# The Maugis–Dugdale contact: limits, corrections and crossovers

## What is assumed

A sphere of radius $R$, represented by the paraboloid $r^2/2R$, rests without friction on a flat. Both bodies deform as isotropic, linearly elastic half-spaces with Young's moduli $E_1,E_2$ and Poisson ratios $\nu_1,\nu_2$:

$$\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2},\qquad K=\frac43E^* .$$

They touch for $r<r_a$. Outside the contact they attract with a constant stress $s_0$ out to the radius $r_c$, where the gap reaches the range $z_0$; beyond it the stress is zero. The work of adhesion is $w=s_0z_0$. The state is static, $r_c$ is taken small against $R$, and a surrounding liquid enters through $w$ and $z_0$ alone. The load $N$ is positive in compression.

With $m=r_c/r_a$, $u=\sqrt{m^2-1}$ and $v=\operatorname{arcsec}m=\arctan u$, define

$$f=u+(m^2-2)v,\qquad g=uv-m+1,\qquad h=u+m^2v .$$

## Where the two equations come from

Sneddon's representation assigns to an axisymmetric pressure $p(r)$ the function $q(x)=2\int_x^\infty p\,r\,dr/\sqrt{r^2-x^2}$. The load is $2\int_0^\infty q\,dx$, and the combined inward displacement of the surfaces is $(2/\pi E^*)\int_0^r q\,dx/\sqrt{r^2-x^2}$.

Contact at an approach $\delta$ requires $q=E^*(\delta-x^2/R)$ for $x<r_a$. The cohesive stress gives $q=-2s_0\sqrt{r_c^2-x^2}$ for $r_a<x<r_c$. A finite stress at the contact edge requires $q$ to be continuous, so $\delta=r_a^2/R-2s_0r_au/E^*$. The gap at $r_c$ is $r_c^2/2R-\delta$ plus the displacement there, and the integrals give

$$N=\frac{Kr_a^3}{R}-2s_0r_a^2h,\qquad z_0=\frac{r_a^2f}{\pi R}+\frac{4s_0r_ag}{\pi E^*}.$$

The first term of $z_0$ is the gap outside a Hertz contact of the same radius. The second is the opening added by the cohesive stress.

## Why one parameter remains

The six quantities $N,r_a,R,K,w,s_0$ involve two dimensions, force and length, and so form four dimensionless groups. Linearity removes one more. Multiplying all normal displacements and stresses by $\kappa$, at fixed $K$ and fixed radii $r_a,r_c$, maps a solution onto another with $R/\kappa$, $\kappa s_0$, $\kappa N$ and $\kappa^2w$. With $\ell=(\pi wR^2/K)^{1/3}$, three groups invariant under this map are

$$a=\frac{r_a}{\ell},\qquad P=\frac{N}{\pi wR},\qquad L=2s_0\left(\frac{R}{\pi wK^2}\right)^{1/3}=\frac2\pi\,\frac{\ell^2/R}{z_0}.$$

Thus $L$ compares the elastic indentation $\ell^2/R$ with the range of the attraction. The scaled outer radius is $c=ma$, and the Maugis–Dugdale equations are

$$P=a^3-F,\qquad F=La^2h, \tag{1}$$

$$\frac{La^2}{2}f+\frac{4L^2a}{3}g=1. \tag{2}$$

Here $F$ is the deficit from the Hertz load at the same contact radius. With primes for $d/du$,

$$f'=2uv+\frac{2u^2}{m^2},\qquad g'=v-\frac um+\frac u{m^2},\qquad h'=2+2uv .$$

Since $v>\sin v=u/m$, both $f'$ and $g'$ are positive. As $f$ and $g$ rise from zero without bound, (2) has a single root $u$ for each positive $a$ and $L$.

Write $T=-\min_aP$ for the scaled pull-off force under load control, and $a_0$ for the contact radius at zero load.

## Two choices make four regimes

The cohesive zone may be narrow or wide, and either term of (2) may dominate. For a narrow zone, $u\ll1$,

$$f=\tfrac43u^3+O(u^5),\quad g=\tfrac12u^2-\tfrac5{24}u^4+O(u^6),\quad h=2u+\tfrac23u^3+O(u^5). \tag{3}$$

For a wide zone, $m\gg1$, the expansion $v=\pi/2-1/m+O(m^{-3})$ gives

$$f=\frac\pi2m^2-\pi+O(m^{-1}),\quad g=\Big(\frac\pi2-1\Big)m-\frac{\pi}{4m}+O(m^{-2}),\quad h=\frac\pi2m^2+O(m^{-1}). \tag{4}$$

To leading order the narrow zone obeys

$$\tfrac23La^2u^3+\tfrac23L^2au^2=1,\qquad F=2La^2u, \tag{5}$$

and the wide zone, with $y=c\sqrt{\pi L}/2$, obeys

$$y^2+\beta y=1,\qquad F=2y^2,\qquad \beta=kL^{3/2},\qquad k=\frac{4(\pi-2)}{3\sqrt\pi}. \tag{6}$$

Keeping one term on the left of (5) or (6) gives four solutions. Two are the Derjaguin–Muller–Toporov (DMT) and Johnson–Kendall–Roberts (JKR) laws; the others are called here the patch and Hertz-gap regimes. The conditions follow by requiring that the zone have the supposed width and that the dropped term be small.

| Regime | Zone | Term kept | Zone size | $F$ | Conditions |
|---|---|---|---|---|---|
| DMT | wide | first | $c=2/\sqrt{\pi L}$ | $2$ | $L\ll1$, $a\ll L^{-1/2}$ |
| Patch | wide | second | $c=3/[2(\pi-2)L^2]$ | $2/\beta^2$ | $L\gg1$, $a\ll L^{-2}$ |
| JKR | narrow | second | $u=\sqrt{3/(2a)}/L$ | $\sqrt{6a^3}$ | $L^{-2}\ll a\ll L^4$ |
| Hertz gap | narrow | first | $u=[3/(2La^2)]^{1/3}$ | $(12L^2a^4)^{1/3}$ | $a\gg L^{-1/2}$, $a\gg L^4$ |

Define the boundary between neighbouring regimes by equal $F$:

- DMT and patch meet at $\beta=1$, where $L$ is 1.11.
- Patch and JKR meet at $aL^2=[2/(3k^4)]^{1/3}$, which is 1.07.
- JKR and Hertz gap meet at $a=\tfrac23L^4$.
- Hertz gap and DMT meet at $a=(2/3)^{1/4}L^{-1/2}$.

Three of these boundaries involve $a$, so the regime depends on the load as well as on $L$. The last one reads $r_a^2/R=\pi z_0/\sqrt6$ in dimensional form and contains neither $w$ nor $K$.

## Large contacts leave both classical laws

At fixed $L$ and large $a$, put $u=[3/(2La^2)]^{1/3}\eta$ in (5). Then $\eta^3+\epsilon\eta^2=1$ with $\epsilon=[2L^4/(3a)]^{1/3}$, so $\eta=1-\epsilon/3+\dots$ and

$$F=(12L^2a^4)^{1/3}\left[1-\frac\epsilon3+O(a^{-2/3})\right].$$

The ratio $P/a^3$ tends to one. The deficit grows as $a^{4/3}$, whereas it is constant in the DMT law and grows as $a^{3/2}$ in the JKR law. For the deficit, therefore, the limit $a\to\infty$ commutes with neither limit of $L$.

## A vanishing contact still carries tension

As $a\to0$ at fixed $L$, (6) applies with $y=(\sqrt{\beta^2+4}-\beta)/2$; call the corresponding outer radius $c_*$. The tension tends to

$$2y^2=2-2\beta+\beta^2+\dots\quad(\beta\ll1),\qquad 2y^2=\frac2{\beta^2}\Big(1-\frac2{\beta^2}+\dots\Big)\quad(\beta\gg1). \tag{7}$$

The next terms of (4) add $-\pi La^2/2-\pi L^2a^2/(3c)$ to the left side of (2). Shifting $c$ to compensate gives

$$P=-2y^2-\pi^2L\,\frac{3c_*+2L}{3\pi c_*+4(\pi-2)L}\,a^2+O(a^3).$$

The coefficient of $a^2$ is negative, so for every positive $L$ the minimum of $P$ lies at a nonzero contact radius.

States without contact carry less tension. For a central gap $z$ between zero and $z_0$, the form $q=-2s_0\sqrt{r_c^2-x^2}$ extends down to $x=0$. The gap condition becomes $y^2+\beta y=1-z/z_0$, which lowers $y$ and with it the tension $2y^2$.

## Large $L$: corrections go as $L^{-2}$

At fixed $a$, (3) turns (2) into

$$\tfrac23L^2au^2\left[1+\frac{au}{L}-\frac{5u^2}{12}+\dots\right]=1 .$$

Because $u$ is of order $1/L$, both corrections are of order $L^{-2}$, and

$$u=\frac1L\sqrt{\frac3{2a}}\left[1+\frac1{L^2}\left(\frac5{16a}-\sqrt{\frac{3a}8}\right)+\dots\right].$$

The factor $1+u^2/3$ in $h$ adds $1/(2aL^2)$ to this bracket:

$$P=a^3-\sqrt{6a^3}\left[1+\frac1{L^2}\left(\frac{13}{16a}-\sqrt{\frac{3a}8}\right)+O(L^{-4})\right].$$

The JKR curve has its minimum $P=-3/2$ at $a^3=3/2$. It is stationary there, so the first correction to $T$ can be evaluated at the unshifted radius, where the round bracket equals $1/(16a)$. At zero load, $a^3=6$, the same bracket equals $-11/(16a)$. Hence

$$T=\frac32+\frac3{16}\Big(\frac23\Big)^{1/3}L^{-2}+O(L^{-4}),\qquad a_0=6^{1/3}-\frac{11}{24L^2}+O(L^{-4}). \tag{8}$$

The pull-off force approaches its JKR value from above and the zero-load radius approaches it from below.

## Small $L$: force and radius have different exponents

Since $h=f+2v$, equation (2) eliminates $f$ from (1) without approximation:

$$P=a^3-2-2La^2v+\tfrac83L^2ag .$$

Inserting the wide-zone expansions with $c=2/\sqrt{\pi L}$ gives, at fixed $a$,

$$P=a^3-2-\pi La^2+(2k+\sqrt\pi\,a^3)L^{3/2}+O(L^{5/2}).$$

Setting $P=0$ yields a correction linear in $L$:

$$a_0=2^{1/3}+\frac{\pi L}3+O(L^{3/2}).$$

Pull-off is different, because $a^3-\pi La^2$ has its minimum at $a=2\pi L/3$, with the value $-4\pi^3L^3/27$. At such radii the remaining $a$-dependent terms are of order $L^{9/2}$. Taking the part independent of $a$ from (7),

$$T=2-2kL^{3/2}+\Big(k^2+\frac{4\pi^3}{27}\Big)L^3+O(L^{9/2}). \tag{9}$$

No term linear in $L$ survives. In dimensional form the pull-off force is

$$\pi wRT=2\pi wR\left[1-\Big(1-\frac2\pi\Big)\frac{w}{E^*}\sqrt{\frac{8R}{z_0^3}}+\dots\right].$$

The leading term is the stress $s_0$ acting on a disc of radius $\sqrt{2Rz_0}$, inside which a rigid sphere lies within range of the flat. The stiffness first enters through the correction.

## The whole pull-off curve from a quadratic

Put $t=a/L$ and $D=t^2f/2+4tg/3$. Equations (1) and (2) become

$$L=D^{-1/3},\qquad P=\frac{t^3-t^2h}{D}.$$

Fixed $L$ means fixed $D$. The load is then stationary where the Jacobian of $t^3-t^2h$ and $D$ with respect to $(t,u)$ vanishes:

$$\tfrac32f'\,t^2+(4g'-hf'+h'f)\,t+\tfrac43(h'g-2hg')=0. \tag{10}$$

Its positive root traces $T(L)$ with $u$ as parameter. The choice $t=h$ traces $a_0(L)$ in the same way.

| $L$ | $T$ from (10) | $T$ from (9) | $T$ from (8) | $a$ at pull-off | $a_0$ |
|---|---|---|---|---|---|
| 0.03 | 1.9912 | 1.9912 | – | 0.0623 | 1.286 |
| 0.1 | 1.9506 | 1.9510 | – | 0.199 | 1.336 |
| 0.3 | 1.8156 | 1.8617 | – | 0.497 | 1.442 |
| 1 | 1.6007 | – | 1.6638 | 0.904 | 1.636 |
| 3 | 1.5168 | – | 1.5182 | 1.10 | 1.775 |

Define the pull-off crossover $L_\times$ by $T=7/4$, midway between the limits; it lies at 0.425. The zero-load radius passes midway between $2^{1/3}$ and $6^{1/3}$ when $L$ is 0.568. The leading corrections in (9) and (8) amount to one per cent of the respective limiting force when $L$ is 0.051 and 3.3.

The scaled pull-off force $T$ from (10), plotted against $L$ on a logarithmic axis, falls steadily from the DMT value 2 to the JKR value $3/2$ and passes midway at $L_\times$ = 0.425. The points are values of the series (9) at small $L$ and (8) at large $L$. Each series follows the curve near its own limit and lies above it toward the crossover.

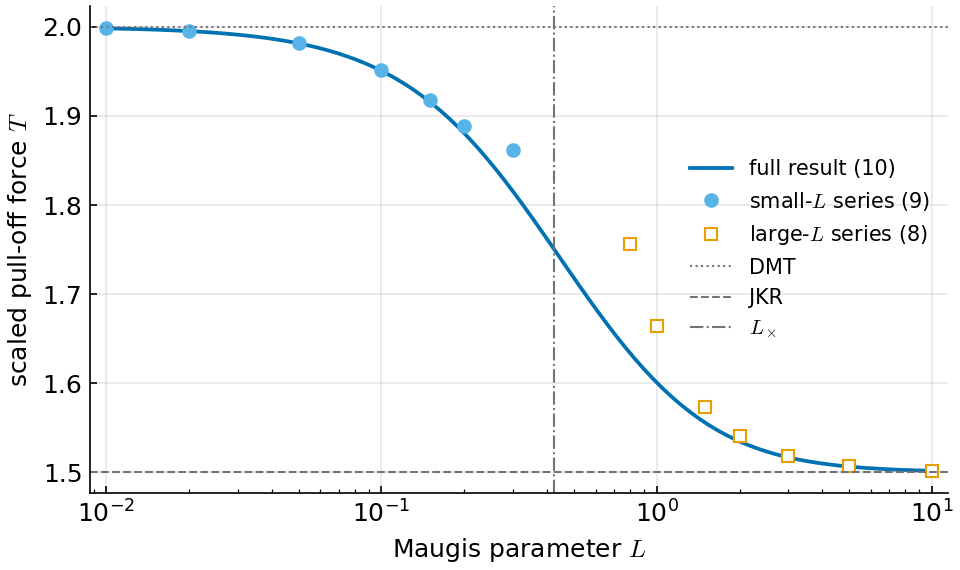

At fixed range,

$$L\propto R^{1/3}w^{2/3}K^{-2/3}z_0^{-1}.$$

A small radius, weak adhesion, high stiffness or long range therefore moves pull-off toward the DMT value, and the opposite extremes move it toward the JKR value.

## Numbers for a ceria particle on silica in water

Take a sphere of diameter 50 nm. The model assumes a modulus of 200 GPa and a Poisson ratio of 0.3 for the particle, and 70 GPa and 0.2 for the flat. It also assumes a work of adhesion in water of 20 mJ/m² and a range of 0.4 nm. The results below belong to this model and are not properties of the real materials.

The inputs give $E^*$ = 54.8 GPa and $s_0$ = 50 MPa. The scales are $\ell$ = 0.813 nm and $\pi wR$ = 1.57 nN, and $L$ = 0.0421, which is below $L_\times$.

**Pull-off.** Equation (10) gives $T$ = 1.9855, and the series (9) gives 1.9856. The force is 3.12 nN, which is 0.72 % below the DMT value of 3.14 nN; the JKR formula would give 2.36 nN. The cohesive zone extends to 4.46 nm, against 4.47 nm for a rigid sphere. The contact radius is 0.071 nm, less than $z_0$, and the tension exceeds its value at $a\to0$ by 0.017 %.

**Zero load.** The contact radius is 1.05 nm, compared with 1.02 nm from the DMT law and 1.48 nm from the JKR law. It exceeds the DMT radius by 2.8 %, a larger relative correction than that of the force, in keeping with the orders $L$ and $L^{3/2}$.

**Under load.** The boundary with the Hertz-gap regime lies at a contact radius of 3.58 nm, where $r_c/R$ = 0.25. Equations (1) and (2) give a load of 129 nN there, and $F$ = 3.56 in place of the DMT value 2.

**Distance to the crossover.** With the other parameters and $z_0$ held fixed, reaching $L_\times$ takes any one of three changes: a particle radius of 26 µm, a work of adhesion of 640 mJ/m², or a contact modulus $E^*$ of 1.7 GPa.